\section*{Logarithmic stress relaxation by thermally activated glide}

\subsection*{Premises and conventions}

A copper film on a silicon wafer is held at constant absolute temperature $T$. Tensile stress and extension are positive. The film carries an equal biaxial stress $\sigma>0$ in its plane, and its free surface carries no traction. The derivation rests on four premises.
\begin{enumerate}
\item All grains have a $[111]$ direction along the film normal. Rotations of the grains about this normal are arbitrary.
\item The film stays bonded to the wafer, and the in-plane strain of the wafer is constant during the hold.
\item Strains are small, so elastic and plastic strains add. The elastic response is linear.
\item Glide on the $\{111\}\langle110\rangle$ slip systems is the sole source of plastic strain. The dislocation density and the obstacles do not change during the hold.
\end{enumerate}

\subsection*{Step 1: the biaxial modulus}

Let $e$ be the in-plane elastic strain, $e_n$ the elastic strain along the unit normal $\mathbf n=(1,1,1)/\sqrt3$, and $d=e_n-e$. In the cubic axes the strain tensor is $e\,\mathbf I+d\,\mathbf n\mathbf n^{T}$. Its diagonal entries are $e+d/3$, and its off-diagonal entries are $d/3$. With $K=C_{11}+2C_{12}$, Hooke's law for a cubic crystal gives equal diagonal stresses $p$ and equal off-diagonal stresses $q$:
\begin{equation}
p=K\left(e+\frac d3\right),\qquad q=\frac{2C_{44}d}{3}.
\end{equation}
This stress tensor has the normal component $p+2q$ and the in-plane component $p-q$. The free surface requires $p+2q=0$, hence
\begin{equation}
d=-\frac{3Ke}{K+4C_{44}} .
\end{equation}
With $p=-2q$ the in-plane stress is $\sigma=-3q=-2C_{44}d$. Therefore
\begin{equation}
\sigma=Me,\qquad
M=\frac{6C_{44}(C_{11}+2C_{12})}{C_{11}+2C_{12}+4C_{44}} .
\label{eq:M}
\end{equation}
The response is the same in every in-plane direction, so the rotation of a grain about its normal does not enter.

\subsection*{Step 2: from film stress to glide}

Consider a slip system with unit plane normal $\mathbf m$ and unit slip direction $\mathbf b$. The film stress tensor is $\sigma(\mathbf I-\mathbf n\mathbf n^{T})$. Since $\mathbf b\cdot\mathbf m=0$, the resolved shear stress is
\begin{equation}
\tau=-\sigma(\mathbf b\cdot\mathbf n)(\mathbf m\cdot\mathbf n).
\end{equation}
For the plane $\mathbf m=(-1,1,1)/\sqrt3$, the directions $\mathbf b=-(1,1,0)/\sqrt2$ and $\mathbf b=-(1,0,1)/\sqrt2$ both give
\begin{equation}
\tau=s\sigma,\qquad s=\frac13\sqrt{\frac23}=\frac{\sqrt6}{9}.
\end{equation}
The third slip direction of this plane lies in the film plane and has $\tau=0$. Threefold symmetry about $\mathbf n$ supplies two more inclined planes with the same values. The slip plane parallel to the film has $\tau=0$ for all its directions. Six systems are therefore loaded, and equally so.

Let each of them shear at the rate $\dot\gamma$. The plastic strain rate tensor is the sum
\begin{equation}
\sum_{6}\frac{\dot\gamma}{2}\left(\mathbf b\mathbf m^{T}+\mathbf m\mathbf b^{T}\right)
=\frac{\sqrt6}{3}\,\dot\gamma\left(\mathbf I-3\mathbf n\mathbf n^{T}\right).
\end{equation}
The term $\mathbf n\mathbf n^{T}$ gives zero on any in-plane vector. The film thus extends plastically at the same rate in all in-plane directions:
\begin{equation}
\dot\varepsilon_p=\frac{\sqrt6}{3}\,\dot\gamma .
\label{eq:strainrate}
\end{equation}

\subsection*{Step 3: the thermally activated rate}

Dislocation segments cross obstacles with thermal help. The model takes a barrier $Q$ at zero stress, equal for both directions of motion. The shear stress lowers the forward barrier to $Q-v\tau$ and raises the reverse barrier to $Q+v\tau$, where the activation volume $v$ is constant. With Boltzmann factors and a common constant prefactor $\dot\gamma_0$, the net shear rate is
\begin{equation}
\dot\gamma=\dot\gamma_0 e^{-Q/kT}\left(e^{v\tau/kT}-e^{-v\tau/kT}\right).
\end{equation}
Systems with $\tau=0$ have no net shear, as Step 2 used. Define the activation volume conjugate to the film stress, $V=sv$, and the reduced stress $x=V\sigma/kT$. Equation \eqref{eq:strainrate} then gives
\begin{equation}
\dot\varepsilon_p=A\left(e^{x}-e^{-x}\right),\qquad
A=\frac{\sqrt6}{3}\,\dot\gamma_0e^{-Q/kT}.
\label{eq:net}
\end{equation}
At fixed temperature and fixed obstacle structure, $A$ is constant. The ratio of reverse to forward glide is $e^{-2x}$. For $e^{-2x}\ll1$ the reverse term is dropped:
\begin{equation}
\dot\varepsilon_p=A\,e^{V\sigma/kT}.
\label{eq:forward}
\end{equation}

\subsection*{Step 4: the constraint of the wafer}

The total in-plane strain $e+\varepsilon_p$ is constant, so $\dot e=-\dot\varepsilon_p$. Multiplying by $M$ and using \eqref{eq:M} and \eqref{eq:forward} gives
\begin{equation}
\frac{d\sigma}{dt}=-M\dot\varepsilon_p=-MA\,e^{V\sigma/kT}.
\label{eq:ode}
\end{equation}
Plastic extension replaces elastic extension, and the tensile stress falls.

\subsection*{Step 5: integration}

In terms of $x$, equation \eqref{eq:ode} reads
\begin{equation}
\frac{dx}{dt}=-a\,e^{x},\qquad a=\frac{MVA}{kT}.
\end{equation}
Separate the variables and integrate from $x_0=V\sigma_0/kT$ at $t=0$:
\begin{equation}
\int_{x}^{x_0}e^{-y}\,dy=e^{-x}-e^{-x_0}=at .
\end{equation}
Solving for $x$ gives
\begin{equation}
x=-\ln\left(e^{-x_0}+at\right)=x_0-\ln\left(1+a\,e^{x_0}t\right).
\end{equation}
Let $\dot\varepsilon_0=Ae^{x_0}$ be the forward plastic strain rate at the starting stress. Then $a\,e^{x_0}=MV\dot\varepsilon_0/kT$, and multiplication of $x$ by $kT/V$ yields the relaxation law:
\begin{equation}
\boxed{\;\sigma(t)=\sigma_0-\frac{kT}{V}\ln\left(1+\frac{t}{t_0}\right),\qquad
t_0=\frac{kT}{MV\dot\varepsilon_0}\;}
\label{eq:result}
\end{equation}

\subsection*{Step 6: reading the law}

Differentiation of \eqref{eq:result} and division by $-M$ give the plastic strain rate during the hold,
\begin{equation}
\dot\varepsilon_p(t)=\frac{\dot\varepsilon_0}{1+t/t_0}.
\end{equation}
The rate has fallen to half its starting value at $t=t_0$. If the hold is extended from $t$ to $2t$, the additional stress drop is
\begin{equation}
\sigma(t)-\sigma(2t)=\frac{kT}{V}\ln\frac{t_0+2t}{t_0+t}<\frac{kT}{V}\ln2 .
\label{eq:double}
\end{equation}
For $t\gg t_0$ this drop tends to $(kT/V)\ln2$. A plot of $\sigma$ against $\ln(t+t_0)$ is a straight line of slope $-kT/V$, from which $V$ follows.

\subsection*{Step 7: the error from dropping reverse glide}

Compare the times needed to relax from $x_0$ to a given $x>0$. Forward glide alone needs $t_f$, and the net rate \eqref{eq:net} needs $t_n$:
\begin{equation}
t_f=\frac1a\int_x^{x_0}e^{-y}\,dy,\qquad
t_n=\frac1a\int_x^{x_0}\frac{e^{-y}}{1-e^{-2y}}\,dy .
\end{equation}
Over the range of integration, $1-e^{-2x}\le1-e^{-2y}<1$. Hence
\begin{equation}
t_f<t_n<\frac{t_f}{1-e^{-2x}},\qquad
0<\frac{t_n-t_f}{t_f}<\frac{1}{e^{2x}-1}.
\label{eq:bound}
\end{equation}
The bound is evaluated at the end of the hold, where $x$ is smallest. It diverges as $x\to0$, so the logarithmic law must not be continued to zero stress.

\subsection*{Numerical illustration: copper on silicon}

The hold temperature is 150 $^\circ$C. With the zero of the Celsius scale at 273.15 K, this is $T=$ 423.15 K. The compiled room-temperature elastic constants of copper listed by Blaschke are $C_{11}=$ 168.3 GPa, $C_{12}=$ 121.2 GPa and $C_{44}=$ 75.7 GPa. The model uses them unchanged at the hold temperature. Equation \eqref{eq:M} gives $M=$ 261 GPa.

The film starts at a given stress $\sigma_0=$ 200 MPa and is held for 3600 s. Two parameters are assumed: a glide activation volume $v=$ 2 nm$^3$ and a starting plastic strain rate $\dot\varepsilon_0=$ 10⁻⁶ s$^{-1}$. The relaxation values below are therefore those of the model.

\begin{enumerate}
\item The volume conjugate to the film stress is $V=sv=$ 0.544 nm$^3$.
\item The stress scale is $kT/V=$ 10.7 MPa.
\item The time scale is $t_0=$ 41.1 s.
\item The stress drop during the hold is 48.1 MPa, which leaves $\sigma=$ 152 MPa.
\item The plastic strain gained is the stress drop divided by $M$, or 0.0184 percent.
\end{enumerate}

At the end of the hold the reduced stress is $x=$ 14.1. By \eqref{eq:bound}, reverse glide lengthens the time to reach this stress by a fraction below about 5.1 × 10⁻¹³, so dropping it is justified for this model film. A second hold of equal length, directly after the first, lowers the stress by a further 7.38 MPa according to \eqref{eq:double}. This is less than the drop in the first hold, because the glide rate falls exponentially as the stress relaxes.

Film stress $\sigma$ from \eqref{eq:result} is plotted against the hold time $t$ on a logarithmic axis, with the temperature fixed at 150 $^\circ$C, $\sigma_0=$ 200 MPa, $v=$ 2 nm$^3$, $\dot\varepsilon_0=$ 10⁻⁶ s$^{-1}$ and the value of $M$ above. The stress stays close to $\sigma_0$ for $t\ll t_0$ and bends downwards around $t_0$. For $t\gg t_0$ it approaches the straight line $\sigma_0-(kT/V)\ln(t/t_0)$, on which each doubling of the time costs the same stress.

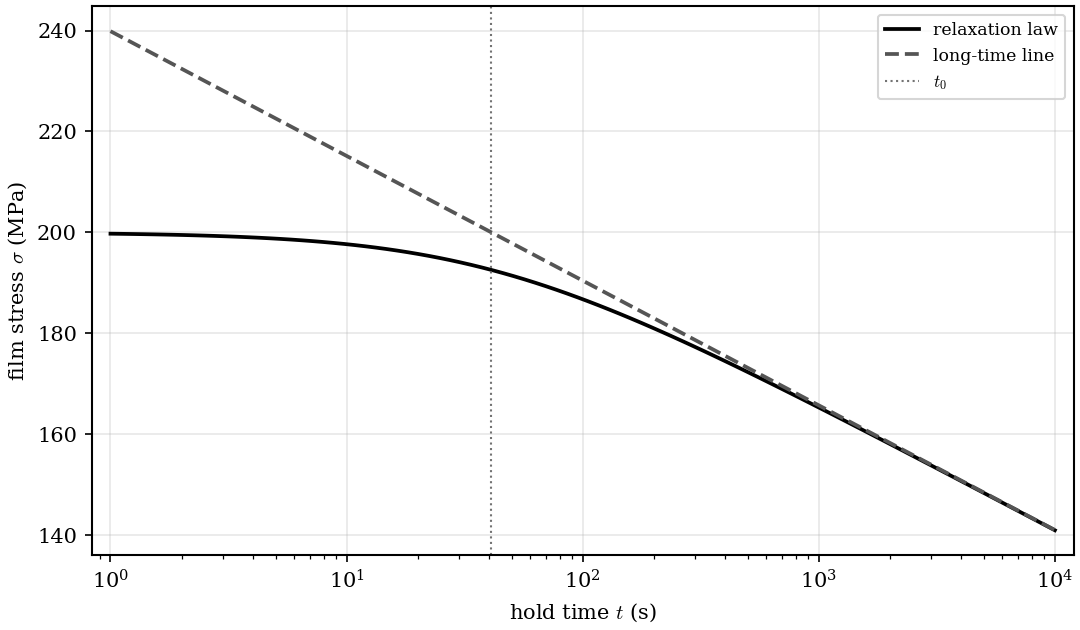

